Student: The defocus factor for the contrast of a dipole is supposed to be |sin x / x| with x = 2πzU/p, where z is the defocus, p the pitch and U the half-width of a pole in direction sine. That is a paraxial result. I want to use it for lines of pitch 16 nm at a wavelength λ = 13.5 nm, with NA = 0.55 and a pupil fill of 20 percent. Why should I trust a small-angle formula at that aperture?

Lecturer: Let us find the step that uses small angles and repair it while keeping the other premises. The waves are scalar, and an aberration-free lens forms the image in vacuum. Directions are given by their sines on the wafer side, and a wave passes the lens if its vector of sines has length at most NA. Source points are mutually incoherent, so their intensities add. Each source point sends two diffraction orders through the lens. Their amplitudes at the wafer, A₀ and A₁, are real, positive and, per unit source power, the same for all source points. Finally, the power of a pole is spread uniformly in the sine across the lines, within ±U of the symmetric position.

Student: Symmetric meaning that the two orders make equal angles with the axis?

Lecturer: Yes. Neighbouring orders differ by λ/p in the sine across the lines. Put a = λ/(2p), which is 0.422 here. A source point displaced from the symmetric position by u across the lines and by v along them gives a zeroth order with sines (−a + u, v) and a first order with sines (a + u, v). Their direction cosines along the optical axis are

c₀ = √(1 − (a − u)² − v²),  c₁ = √(1 − (a + u)² − v²).  (1)

Over a distance z from best focus, a wave with direction cosine c gains the phase 2πcz/λ. With ξ the position across the lines, this source point contributes the intensity

I = A₀² + A₁² + 2A₀A₁ cos(2πξ/p + φ),  φ = (2πz/λ)(c₁ − c₀).  (2)

Student: Then each source point keeps its full contrast at any z. Its fringe merely slides sideways.

Lecturer: And different points slide by different amounts. Reversing u exchanges c₀ and c₁, so φ is odd in u. Take a pole that is symmetric under this reversal, and write ⟨…⟩ for the power-weighted average over it. Then ⟨sin φ⟩ = 0, the summed fringe stays in place, and its amplitude is multiplied by

M = ⟨cos φ⟩.  (3)

The mean intensity does not change, so the contrast (I_max − I_min)/(I_max + I_min) is multiplied by |M|. For a symmetric line profile, the mirror-image pole uses orders −1 and 0 with the same pairs of directions and gives the same fringe. Thus M describes the whole dipole. It is even in z, so we take z ≥ 0.

Student: I have seen no small angle so far.

Lecturer: It enters now. Each cosine has the form √(1 − ρ²), where ρ is the length of the vector of sines. Replace it by 1 − ρ²/2. Then v cancels, c₁ − c₀ = −2au, and φ = −2πzu/p. With t = u/U this reads φ = −xt. Since t is uniform between −1 and 1,

M₀ = ∫₀¹ cos(xt) dt = sin x / x.  (4)

That replacement of the square root is the paraxial assumption.

Student: But at u = 0 the two cosines are equal whether you expand them or not. For a narrow pole the error should cancel between the beams.

Lecturer: It cancels in the value of φ at u = 0, but the spread of φ comes from its slope. From (1), c₁² − c₀² = −4au. Dividing by c₀ + c₁ gives the difference of the cosines without any expansion, and so

φ = −xtg,  g = 2/(c₀ + c₁).  (5)

The paraxial assumption amounts to g = 1. At the centre of the pole, however narrow the pole is, g = 1/√(1 − a²) = 1.103. The reason is that the derivative of cos θ with respect to sin θ is −tan θ. The parabola puts −sin θ in its place, and both beams are tilted by θ = 25.0° before the pole has any width at all.

Student: Then what is the first correction?

Lecturer: Expand the denominator of g. The squared lengths of the two vectors of sines add up to 2(a² + u² + v²). The mean of the two cosines is therefore 1 − (a² + u² + v²)/2, up to terms of fourth order in the sines. To the same order,

g = 1 + ε,  ε = (a² + u² + v²)/2.  (6)

Now treat ε and xε as small beside 1. To first order, cos(xt + xtε) = cos(xt) − xtε sin(xt), so M = M₀ + δM with

δM = −x⟨tε sin(xt)⟩.  (7)

For 0 < x ≤ π the product t sin(xt) is nowhere negative, and ε is positive. The correction therefore lowers M throughout the first lobe of (4).

Student: Now v is back, so I need the length of the pole as well as its width. Let me take an evenly bright rectangle, which is uniform in u, and make it large enough to give the pupil fill.

Lecturer: It will not fit. Define the fill f as the lit area of both poles divided by πNA². Both orders pass the lens when

|v| ≤ h(u),  h(u) = √(NA² − (a + |u|)²).  (8)

A rectangle of half-width U can have a half-length of at most h(U), so two of them give a fill of at most 8Uh(U)/(πNA²). The derivative of this expression vanishes at U = (√(a² + 8NA²) − 3a)/4, where the fill reaches its maximum of 15.3 percent. A rectangular dipole with your fill would contain source points whose first order misses the lens, and that breaks the two-beam premise.

Student: So we have to give up the uniform spread as well?

Lecturer: We can keep it by grading the brightness. Assume a model pole that covers all points with |u| ≤ U and |v| ≤ h(u). Let its brightness be independent of v and proportional to 1/h(u). Strips of equal width in u then carry equal power, so (4) still holds as the paraxial result. The fill fixes U through

8 ∫₀ᵁ h(u) du = fπNA².  (9)

The solution is U = 0.0805, which lies inside the value NA − a = 0.128 at which h vanishes. The edges at u = ±U are 1.58 times as bright as the centre line. The next diffraction orders would need sines of magnitude at least 3a − U = 1.19, so they do not pass. Numbers that depend on the shape of the pole will belong to this assumed model.

Student: All right. Do the average.

Lecturer: At fixed u the mean of v² is h²/3. Inserting (8) into (6), the mean of ε at fixed t is

B − (aU/3)|t| + (U²/3)t²,  with B = (NA² + 2a²)/6.

Define Jₙ as the integral of tⁿ sin(xt) over t from 0 to 1. Then (7) becomes

δM = −x[B J₁ − (aU/3)J₂ + (U²/3)J₃],  (10)

and integration by parts gives

J₁ = (sin x − x cos x)/x²,
J₂ = (2x sin x + (2 − x²) cos x − 2)/x³,
J₃ = ((3x² − 6) sin x + (6x − x³) cos x)/x⁴.

Student: I cannot read a size from that.

Lecturer: Look near focus, where Jₙ tends to x/(n + 2). Through order x²,

M₀ + δM = 1 − (x²/6)(1 + 2E),  E = B − aU/4 + U²/5.  (11)

To first order in E, this is the paraxial curve with the defocus multiplied by 1 + E. In our setting E = 10.25 percent. Since E = 3⟨t²ε⟩, it splits into the three terms of (6). The tilt of the beams gives a²/2, or 8.90 percentage points. The width of the pole gives 3U²/10, or 0.19 points. Its length gives (NA² − a²)/6 − aU/4 − U²/10, or 1.16 points. The tilt supplies most of the correction, and it is set by wavelength and pitch.

Student: A first correction of about a tenth makes me suspicious of the terms you threw away.

Lecturer: Then compare it with the unexpanded average. Put u = Ut and v = wh(Ut), so that w is uniform between −1 and 1. Using the symmetry in t and in w,

M = ∫₀¹ dt ∫₀¹ dw cos(xtg),  (12)

where g comes from (5) with the square roots of (1). Numerical integration gives the last column of this table.

z (nm) | x | paraxial M₀ | corrected M₀ + δM | unexpanded M
20 | 0.633 | 0.935 | 0.921 | 0.918
40 | 1.265 | 0.754 | 0.707 | 0.696
60 | 1.898 | 0.499 | 0.415 | 0.397
80 | 2.530 | 0.227 | 0.119 | 0.103

In each row the corrected value lies between the other two and closer to the unexpanded one. At z = 40 nm the first correction removes 80 percent of the paraxial error.

Student: And where does the remainder come from?

Lecturer: Near focus, (12) gives M = 1 − G²x²/6 with G² = 3⟨t²g²⟩. So the unexpanded stretch of the defocus is G − 1 = 12.26 percent, which exceeds E by 2.01 points. The higher powers of the tilt by themselves, 1/√(1 − a²) − 1 − a²/2, amount to 1.40 points, more than half of that remainder.

Student: What does this cost in depth of focus?

Lecturer: Define the depth D as the full range of z around best focus in which M stays at or above 0.8. If M reaches that level at x = x*, then D = px*/(πU). The paraxial formula has x* = 1.131 and gives D₀ = 71.5 nm. With the first correction (10), the depth is 65.1 nm. With the unexpanded average (12), it is 63.7 nm, which is 10.9 percent less than D₀.

Student: Those figures rest on a pole that you invented. With a different distribution along the lines, the correction might go away.

Lecturer: We can bound it without choosing that distribution. Both beams pass the lens, so each cosine is at least √(1 − NA²). In the other direction, each cosine is largest at v = 0. There the concavity of √(1 − s²) as a function of the sine s makes the mean of the two cosines at most √(1 − a²). Hence

g_min = 1/√(1 − a²) ≤ g ≤ 1/√(1 − NA²) = g_max,  (13)

with g_min = 1.103 and g_max = 1.197. As long as x g_max ≤ π, all the phases in (5) have magnitudes between 0 and π, where the cosine decreases. We can therefore insert either bound for g and average over the uniform t:

sin(x g_max)/(x g_max) ≤ M ≤ sin(x g_min)/(x g_min).  (14)

In this range M also falls steadily with x. The paraxial x* times g_max is 1.35, which is below π, so the range includes the crossing of our level. It follows that

D₀√(1 − NA²) ≤ D ≤ D₀√(1 − a²).  (15)

For any pole that meets our premises at this pitch and aperture, the depth falls short of its paraxial value by between 9.33 and 16.5 percent.

Student: Even if I lower the fill and make the pole narrower?

Lecturer: Narrowing the pole lengthens D₀ in proportion to 1/U. But the ratios in (15) do not contain U, so the fractional shortfall stays between the same limits.

Student: Then can I keep the simple formula and change its argument?

Lecturer: Yes, as the upper bound in (14). Use sin x′ / x′ with

x′ = 2πzU/(p√(1 − λ²/(4p²))).

This keeps the tilt of the beams to all orders and leaves out the effect of the pole's width and length on g. It gives a depth of 64.9 nm, which is 1.8 percent above the unexpanded value for our model pole, whereas the paraxial depth is 12.3 percent above it.

The curve for our model pole runs just below sin x′ / x′ and stays between the two bounds (14), while the paraxial curve lies above them both. The plot shows M against defocus for p = 16 nm, λ = 13.5 nm, NA = 0.55 and U = 0.0805, with the average (12) summed as a power series through x⁸ and its square roots kept intact. Each curve crosses the level 0.8 at half the depth of focus that it predicts.

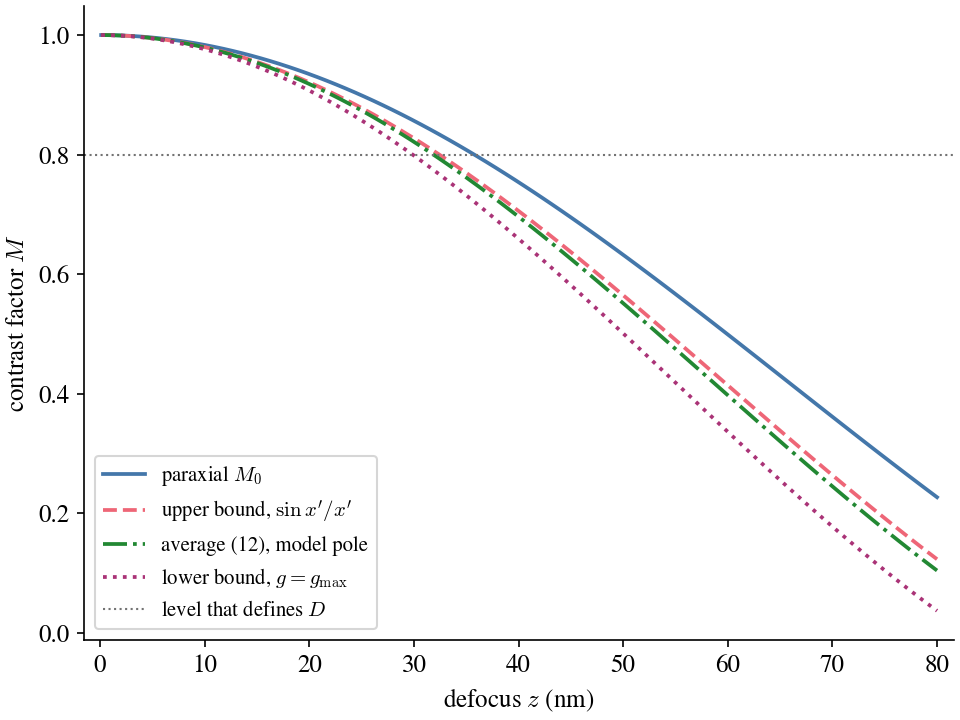

